# Hole density of a deep, partly compensated acceptor in a p-type nitride cladding layer

Dear colleague,

In the model of your Mg-doped Al$_{0.3}$Ga$_{0.7}$N cladding layer that I set out below, the hole density at 300 K is governed by the ratio of acceptors to compensating donors: doubling both densities changes it by less than one per cent. I derive this as a worked problem, together with the donor density that a given voltage budget allows you. Each datum marked "assumed" is a round parameter of the model, so the numerical results are the model's and are not measured properties of the alloy.

## The problem

A layer of thickness $d$ contains $N_A$ electrically active Mg acceptors and $N_D$ compensating donors per unit volume, with $N_A>N_D$. Magnesium bound in neutral complexes is not counted in $N_A$. I write $k$ for Boltzmann's constant, $q$ for the elementary charge and $m_0$ for the free-electron mass. The band edges $E_V$ and $E_C$ and the Fermi level $E_F$ are electron energies, increasing upward.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Thickness $d$ | 400 nm | given |
| Acceptor density $N_A$ | 2 × 10¹⁹ cm$^{-3}$ | given |
| Current density $J$ across the layer | 1000 A/cm$^2$ | given |
| Allowed voltage drop $V_*$ | 1.0 V | given |
| Donor density $N_D$ | 2 × 10¹⁸ cm$^{-3}$ | assumed |
| Acceptor level above $E_V$, $E_A$ | 250 meV | assumed |
| Acceptor degeneracy $g$ | 4 | assumed |
| Hole density-of-states mass $m_h$ | 2.0 $m_0$ | assumed |
| Hole mobility $\mu$ | 10 cm$^2$/(V s) | assumed |
| Band gap $E_g=E_C-E_V$ | 4.0 eV | assumed |
| Donor level below $E_C$, $E_D$ | 100 meV | assumed |
| Donor degeneracy $g_D$ | 2 | assumed |
| Electron density-of-states mass $m_e$ | 0.25 $m_0$ | assumed |

The premises, which also set the range of validity, are these.

1. The layer is uniform, electrically neutral and in thermal equilibrium. It has no space charge from surfaces, interfaces or polarisation gradients.
2. The acceptors are independent of one another. Each is either singly negative, with one state, or neutral, with $g$ states of equal energy for the bound hole.
3. Both bands are parabolic. The masses, the gap and the level positions do not depend on temperature or doping.
4. The holes are nondegenerate, each donor carries one positive charge, and conduction electrons are left out of the charge balance.
5. The current is carried by hole drift, with a mobility independent of field and doping. It leaves the hole density and the temperature at their equilibrium values, and voltage drops at contacts are not counted.

Here is what I ask you to find.

**(a)** Derive the hole density $p$ and evaluate it at 300 K.

**(b)** Locate the Fermi level and check premise 4.

**(c)** Find the limit of strong compensation, with a bound on its error, and compare it with a layer free of donors.

**(d)** Find the slope of an Arrhenius plot of $p$ between 250 K and 600 K, and the temperature at which $p=N_D$.

**(e)** Find the voltage drop across the layer at 300 K, and the changes of doping that bring it down to $V_*$.

## Solution

### (a) The hole density

I count the free holes first. Let $\varepsilon\ge 0$ be the energy of a valence state measured downward from $E_V$. The density of such states per unit volume, spin included, is

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.$$

With $\eta=(E_F-E_V)/kT$ and $x=\varepsilon/kT$, Fermi–Dirac statistics gives the probability $1/(1+e^{x+\eta})$ that the state is empty. Integration over the band yields

$$p=N_V\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x+\eta}},\qquad N_V=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}.\tag{1}$$

Nondegenerate holes means $e^{-\eta}\ll1$, so that the 1 in the denominator is dropped. Since $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt\pi/2$, this leaves

$$p=N_V\,e^{-\eta}.\tag{2}$$

Next I count the acceptors, with $N_A^-$ the density of ionised ones and $N_A^0$ that of neutral ones. An ionised acceptor becomes neutral when an electron is taken from the level $E_V+E_A$ and handed to the reservoir at $E_F$. In the grand canonical ensemble each of the $g$ neutral states therefore has the weight $\exp[(E_V+E_A-E_F)/kT]$ relative to the ionised state, and

$$\frac{N_A^0}{N_A^-}=g\,e^{E_A/kT-\eta}.\tag{3}$$

Dividing (2) by (3) removes the Fermi level and gives the law of mass action for the release of a hole from a neutral acceptor:

$$\frac{p\,N_A^-}{N_A^0}=K,\qquad K=\frac{N_V}{g}\,e^{-E_A/kT}.\tag{4}$$

The constant $K$ is a density, and by premise 3 it depends on temperature but not on doping.

The last ingredient is neutrality. The positive charges are the holes and the donors, and the negative charges are the ionised acceptors, so

$$N_A^-=p+N_D,\qquad N_A^0=N_A-N_A^-=N_A-N_D-p.\tag{5}$$

The donors thus enter (4) twice: they add to the ionised acceptors that can capture a hole, and they subtract from the neutral acceptors that can release one. Inserting (5) in (4) gives

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=K,\tag{6}$$

which is the quadratic equation

$$p^2+(N_D+K)\,p-K\,(N_A-N_D)=0.$$

The product of its roots, $-K(N_A-N_D)$, is negative, so one root is positive and the other negative. The hole density is the positive one:

$$\boxed{\,p=\frac{-(N_D+K)+\sqrt{(N_D+K)^2+4\,(N_A-N_D)\,K}}{2}\,}\tag{7}$$

For this root the numerator in (6) is positive, and so the denominator is positive too: $p<N_A-N_D$ at any finite temperature.

Now the numbers. At 300 K the thermal energy is $kT$ = 25.85 meV, so $E_A/kT$ = 9.670. The acceptor is deep in the sense that its Boltzmann factor, $e^{-E_A/kT}$ = 6.312 × 10⁻⁵, is much smaller than 1. Equation (1) gives $N_V$ = 7.098 × 10¹⁹ cm$^{-3}$, and (4) gives

$K$ = (7.098 × 10¹⁹ cm$^{-3}$ / 4) × 6.312 × 10⁻⁵ = 1.120 × 10¹⁵ cm$^{-3}$.

The pieces of (7) are

- $N_D+K$ = 2.00112 × 10¹⁸ cm$^{-3}$,
- $(N_D+K)^2$ = 4.00448 × 10³⁶ cm$^{-6}$,
- $4\,(N_A-N_D)\,K$ = 8.064 × 10³⁴ cm$^{-6}$,
- the square root of the sum of the last two, 2.02117 × 10¹⁸ cm$^{-3}$.

Half the difference between the last entry and the first is

**$p$ = 1.00 × 10¹⁶ cm$^{-3}$.**

I kept six figures because two nearly equal numbers are subtracted. You avoid the subtraction if you multiply the numerator and denominator of (7) by the sum of the same two numbers:

$$p=\frac{2\,(N_A-N_D)\,K}{(N_D+K)+\sqrt{(N_D+K)^2+4\,(N_A-N_D)\,K}}.$$

By (5), the ionised fraction of the acceptors is $N_A^-/N_A$ = 10.05 %, whereas the number of holes per acceptor is $p/N_A$ = 0.0501 %. Of the ionised acceptors, 0.499 % are balanced by a free hole and the rest by a donor. You therefore cannot read $p/N_A$ as the degree of ionisation in this layer.

### (b) The Fermi level and the premises

Equations (2) and (3) give two expressions for the Fermi level:

$$E_F-E_V=kT\ln\frac{N_V}{p}=E_A+kT\ln\frac{g\,N_A^-}{N_A^0}.\tag{8}$$

With $N_A^-$ = 2.010 × 10¹⁸ cm$^{-3}$ and $N_A^0$ = 1.799 × 10¹⁹ cm$^{-3}$, both give $E_F-E_V$ = 229.2 meV, or $\eta$ = 8.87. The Fermi level lies 20.8 meV below the acceptor level.

To bound the error of (2), put $y=e^{-x-\eta}$. The occupation factor in (1) is then $y/(1+y)$, which lies between $y-y^2$ and $y$. The integral of $\sqrt{x}\,e^{-2x}$ over the band is $2^{-3/2}$ times that of $\sqrt{x}\,e^{-x}$. At a given Fermi level, (2) therefore overestimates (1) by a fraction of its own value smaller than

$$\delta=2^{-3/2}e^{-\eta}=2^{-3/2}\,\frac{p}{N_V}.$$

For your layer $\delta$ = 5.0 × 10⁻⁵.

The same counting applies to the conduction band and to the donors, whose neutral state has $g_D$ sublevels and one electron more than the ionised state. The electron density $n$ and the neutral fraction $f$ of the donors obey

$$n<N_C\,e^{\eta-E_g/kT},\qquad f<\frac{f}{1-f}=g_D\,e^{\eta-(E_g-E_D)/kT},$$

where $N_C$ is $N_V$ with $m_e$ in place of $m_h$. With $N_C$ = 3.14 × 10¹⁸ cm$^{-3}$, the bounds are 1.4 × 10⁻⁴⁵ cm$^{-3}$ for $n$ and 4.3 × 10⁻⁶² for $f$. Both $n$ and $fN_D$ are negligible beside $p$, the smallest term kept in (5).

As a joint check I solve the complete charge balance, $p+(1-f)N_D=N_A^-+n$, numerically for $\eta$, using the integral (1) for the holes and the Boltzmann expression for the electrons. The hole density comes out lower than (7) by the fraction 5.0 × 10⁻⁵, which is less than $\delta$. Premise 4 holds to this accuracy.

### (c) Strong compensation and no compensation

Write (6) as

$$p=K\,\frac{N_A-N_D-p}{N_D+p}.$$

For $N_D>0$ the right side decreases as $p$ grows, so it is smaller than its value at $p=0$:

$$p<p_c,\qquad p_c=K\,\frac{N_A-N_D}{N_D}.\tag{9}$$

Putting the larger number $p_c$ in place of $p$ on the right side then gives a lower bound, $p>p_c(N_D-K)/(N_D+p_c)$. Since $p_c+K=KN_A/N_D$, the two bounds combine to

$$0<\frac{p_c-p}{p_c}<\frac{p_c+K}{N_D+p_c}<\frac{KN_A}{N_D^2}.\tag{10}$$

I call the compensation strong when $N_D^2\gg KN_A$, and (10) shows that $p$ then approaches $p_c$. For your layer $p_c$ = 1.008 × 10¹⁶ cm$^{-3}$, against $p$ = 1.002 × 10¹⁶ cm$^{-3}$ from (7). The relative difference is 0.554 %, within the bound $KN_A/N_D^2$ = 0.560 %.

By (9), both $p/N_D$ and $p/(N_A-N_D)$ are smaller than $KN_A/N_D^2$. Under strong compensation the populations (5) therefore reduce to $N_A^-\simeq N_D$ and $N_A^0\simeq N_A-N_D$. Their ratio fixes the Fermi level through (8), and the Fermi level fixes $p$ through (2). This is why $p_c$ contains the two doping densities through their ratio alone.

For a layer without donors, (7) becomes

$$p_0=-\frac{K}{2}+\sqrt{\left(\frac{K}{2}\right)^2+KN_A}\simeq\sqrt{KN_A}\qquad(K\ll N_A).\tag{11}$$

The full expression gives $p_0$ = 1.491 × 10¹⁷ cm$^{-3}$, and the square root $\sqrt{KN_A}$ gives 1.497 × 10¹⁷ cm$^{-3}$. The condition for strong compensation thus says that the donors far outnumber the holes which the layer would have without them. It does not require $N_D$ to be close to $N_A$. Here donors amounting to 10 % of the acceptors lower the hole density by a factor of 14.9.

The hole density stays close to $p_0$ while the donors are few, then bends down near $N_D=\sqrt{KN_A}$ and approaches $p_c$ from below. The figure shows the full result (7) and these two limits against the donor density, at $T$ = 300 K and $N_A$ = 2 × 10¹⁹ cm$^{-3}$. Your layer, with $N_D$ = 2 × 10¹⁸ cm$^{-3}$, lies well beyond the bend, where $p$ and $p_c$ can no longer be told apart on this scale.

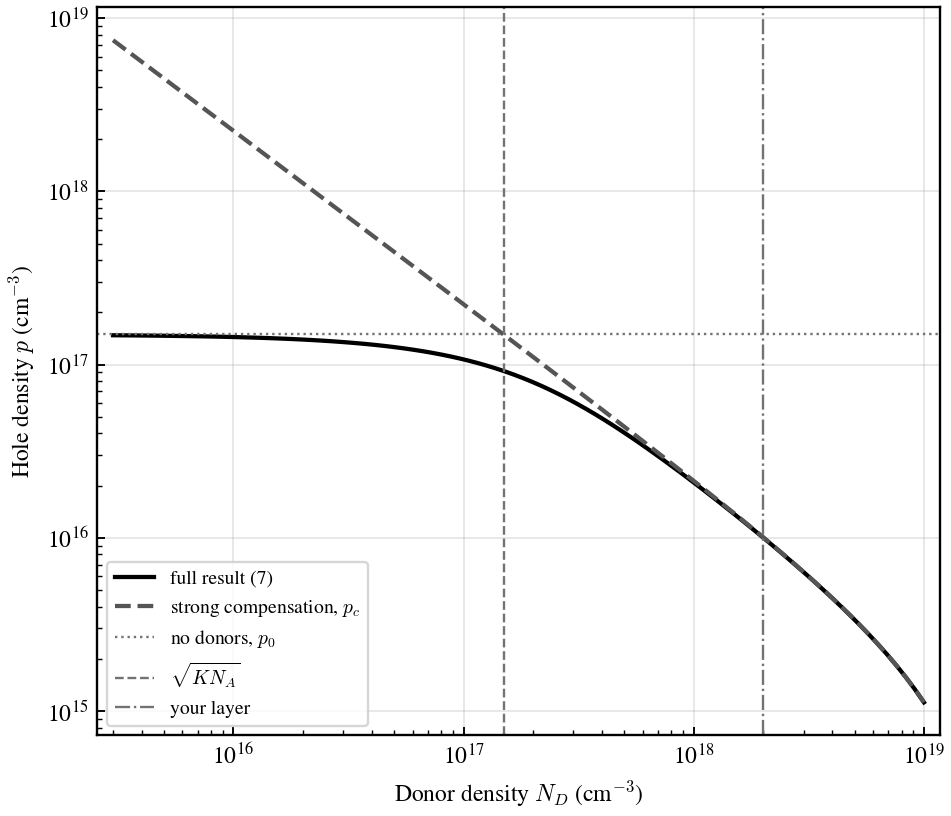

### (d) The Arrhenius slope

I define the apparent activation energy as the local slope

$$E_{\rm app}=-\frac{d\ln p}{d(1/kT)}.$$

At fixed doping the temperature enters (6) through $K$. Taking the logarithm of (6) and differentiating gives

$$\left[\frac1p+\frac1{p+N_D}+\frac1{N_A-N_D-p}\right]dp=d\ln K,$$

so that

$$s\equiv\frac{d\ln p}{d\ln K}=\left[1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}\right]^{-1}.\tag{12}$$

Because $K\propto T^{3/2}e^{-E_A/kT}$, we have $-d\ln K/d(1/kT)=E_A+\tfrac32kT$, and the chain rule gives

$$E_{\rm app}=s\left(E_A+\tfrac32kT\right).\tag{13}$$

Under strong compensation both fractions in (12) are small and $s\to1$. For $N_D\ll p\ll N_A$ the first fraction tends to 1 and the second to 0, so $s\to\tfrac12$. In general $K$ rises with temperature, $p$ rises with $K$, and both fractions rise with $p$, so $s$ falls as you warm the layer. Equations (4), (7), (12) and (13) give these values.

| $T$ (K) | $K$ (cm$^{-3}$) | $p$ (cm$^{-3}$) | $s$ | $E_{\rm app}$ (meV) |
|---|---|---|---|---|
| 250 | 1.23 × 10¹⁴ | 1.11 × 10¹⁵ | 0.999 | 282 |
| 300 | 1.12 × 10¹⁵ | 1.00 × 10¹⁶ | 0.994 | 287 |
| 400 | 1.93 × 10¹⁶ | 1.60 × 10¹⁷ | 0.923 | 279 |
| 500 | 1.15 × 10¹⁷ | 7.30 × 10¹⁷ | 0.764 | 240 |
| 600 | 3.99 × 10¹⁷ | 1.74 × 10¹⁸ | 0.636 | 208 |

The slope lies above $E_A$ at the cold end of the table and below it at the hot end, although the level itself does not move. Without donors, the same acceptor would show $s$ = 0.498 and $E_{\rm app}$ = 144 meV at 300 K.

The value of $E_A$ that you extract from a slope therefore depends on the value of $s$ that you adopt. If you analyse the compensated layer at 300 K with $s=1$, you obtain $E_{\rm app}-\tfrac32kT$ = 248 meV, within one per cent of the 250 meV put into the model. If you analyse the same slope with $s=\tfrac12$, you obtain $2E_{\rm app}-\tfrac32kT$ = 536 meV, more than twice the model's value.

In the limit (9), a plot of $\ln(pT^{-3/2})$ against $1/kT$ is a straight line of slope $-E_A$. Its intercept fixes the product $m_h^{3/2}(N_A-N_D)/(gN_D)$ and does not separate $N_A$ from $N_D$. The donor density enters on its own through the fraction $p/(p+N_D)$ in (12), which reaches $\tfrac12$ at $p=N_D$. By (6), for $N_A>2N_D$ this happens at the temperature $T_\times$ where

$$K(T_\times)=\frac{2N_D^2}{N_A-2N_D}.$$

The right side is 5.00 × 10¹⁷ cm$^{-3}$, and solving (4) numerically for the temperature gives $T_\times$ = 622 K, where $s$ = 0.615. At this temperature, the highest I use, the checks of part (b) give $\delta$ = 0.33 %, with bounds of 3.9 × 10⁻¹² cm$^{-3}$ for $n$ and 5.4 × 10⁻³⁰ for $f$. Premise 4 thus holds there to better than one per cent.

### (e) The voltage drop and the doping that lowers it

By premise 5 the field $V/d$ in the layer drives the current density $J=q\mu pV/d$. The resistivity and the voltage drop are

$$\rho=\frac1{q\mu p},\qquad V=J\rho\,d=\frac{Jd}{q\mu p}.\tag{14}$$

At 300 K this gives

$\rho$ = 1/[(1.602 × 10⁻¹⁹ C) × (10 cm$^2$ V$^{-1}$ s$^{-1}$) × (1.002 × 10¹⁶ cm$^{-3}$)] = 62.3 Ω cm,

$V$ = (1000 A cm$^{-2}$) × (62.3 Ω cm) × (4.00 × 10⁻⁵ cm) = **2.49 V**.

The drop exceeds your budget of 1.0 V. Equations (7) and (14) give the following results for four changes of doping.

| Layer | $p$ (cm$^{-3}$) | $V$ (V) |
|---|---|---|
| As stated | 1.00 × 10¹⁶ | 2.49 |
| $N_A$ doubled | 2.10 × 10¹⁶ | 1.19 |
| $N_D$ halved | 2.08 × 10¹⁶ | 1.20 |
| Both doubled | 1.01 × 10¹⁶ | 2.48 |
| No donors | 1.49 × 10¹⁷ | 0.167 |

Doubling the acceptors and halving the donors lead to the same ratio $N_A/N_D$, hence to the same $p_c$ and nearly the same drop. Neither meets the budget. Doubling both densities leaves $p_c$ unchanged and raises $p$ by 0.28 %.

To find the doping that does meet it, I add $KN_A$ to both sides of the quadratic equation of part (a) and factorise:

$$(p+N_D)(p+K)=KN_A.\tag{15}$$

At fixed temperature its differential is

$$(2p+N_D+K)\,dp=K\,dN_A-(p+K)\,dN_D.$$

To keep $p$ constant you must therefore supply $(p+K)/K$ = 9.95 extra acceptors for each extra donor.

By (14), the budget requires at least the hole density $p_*=Jd/(q\mu V_*)$ = 2.50 × 10¹⁶ cm$^{-3}$. Equation (15) is linear in each doping density. If you keep the acceptors as stated, the donor density must not exceed

$$N_D^*=\frac{KN_A}{p_*+K}-p_*,$$

which is **8.34 × 10¹⁷ cm$^{-3}$**. If you keep the donors as stated, the acceptor density must be at least

$$N_A^*=\frac{(p_*+N_D)(p_*+K)}{K},$$

which is **4.72 × 10¹⁹ cm$^{-3}$**.

These limits depend on the assumed level through $K$, and (4) and (12) give $\partial\ln p/\partial E_A=-s/kT$. An acceptor assumed deeper by 25 meV has $K$ = 4.26 × 10¹⁴ cm$^{-3}$. The stated doping then yields $p$ = 3.82 × 10¹⁵ cm$^{-3}$, and the allowed donor density falls to 3.10 × 10¹⁷ cm$^{-3}$.

Suppose, finally, that your growth process adds donors in proportion to the magnesium, so that $N_D=\theta N_A$ with a fixed compensation ratio $0<\theta<1$. Solving (15) for the acceptor density gives

$$N_A=\frac{p\,(p+K)}{K-\theta\,(p+K)}.$$

The right side rises monotonically with $p$, from zero at $p=0$ to infinity where the denominator vanishes. As you add magnesium, the hole density therefore approaches from below the ceiling

$$p_\infty=K\,\frac{1-\theta}{\theta},$$

which is $p_c$ of (9). For the model's ratio $\theta$ = 0.10 the ceiling is 1.01 × 10¹⁶ cm$^{-3}$, and no acceptor density brings the drop below 2.48 V. A finite acceptor density meets your budget if and only if $p_\infty>p_*$, that is, if the compensation ratio satisfies $\theta<K/(K+p_*)$ = **4.29 %**.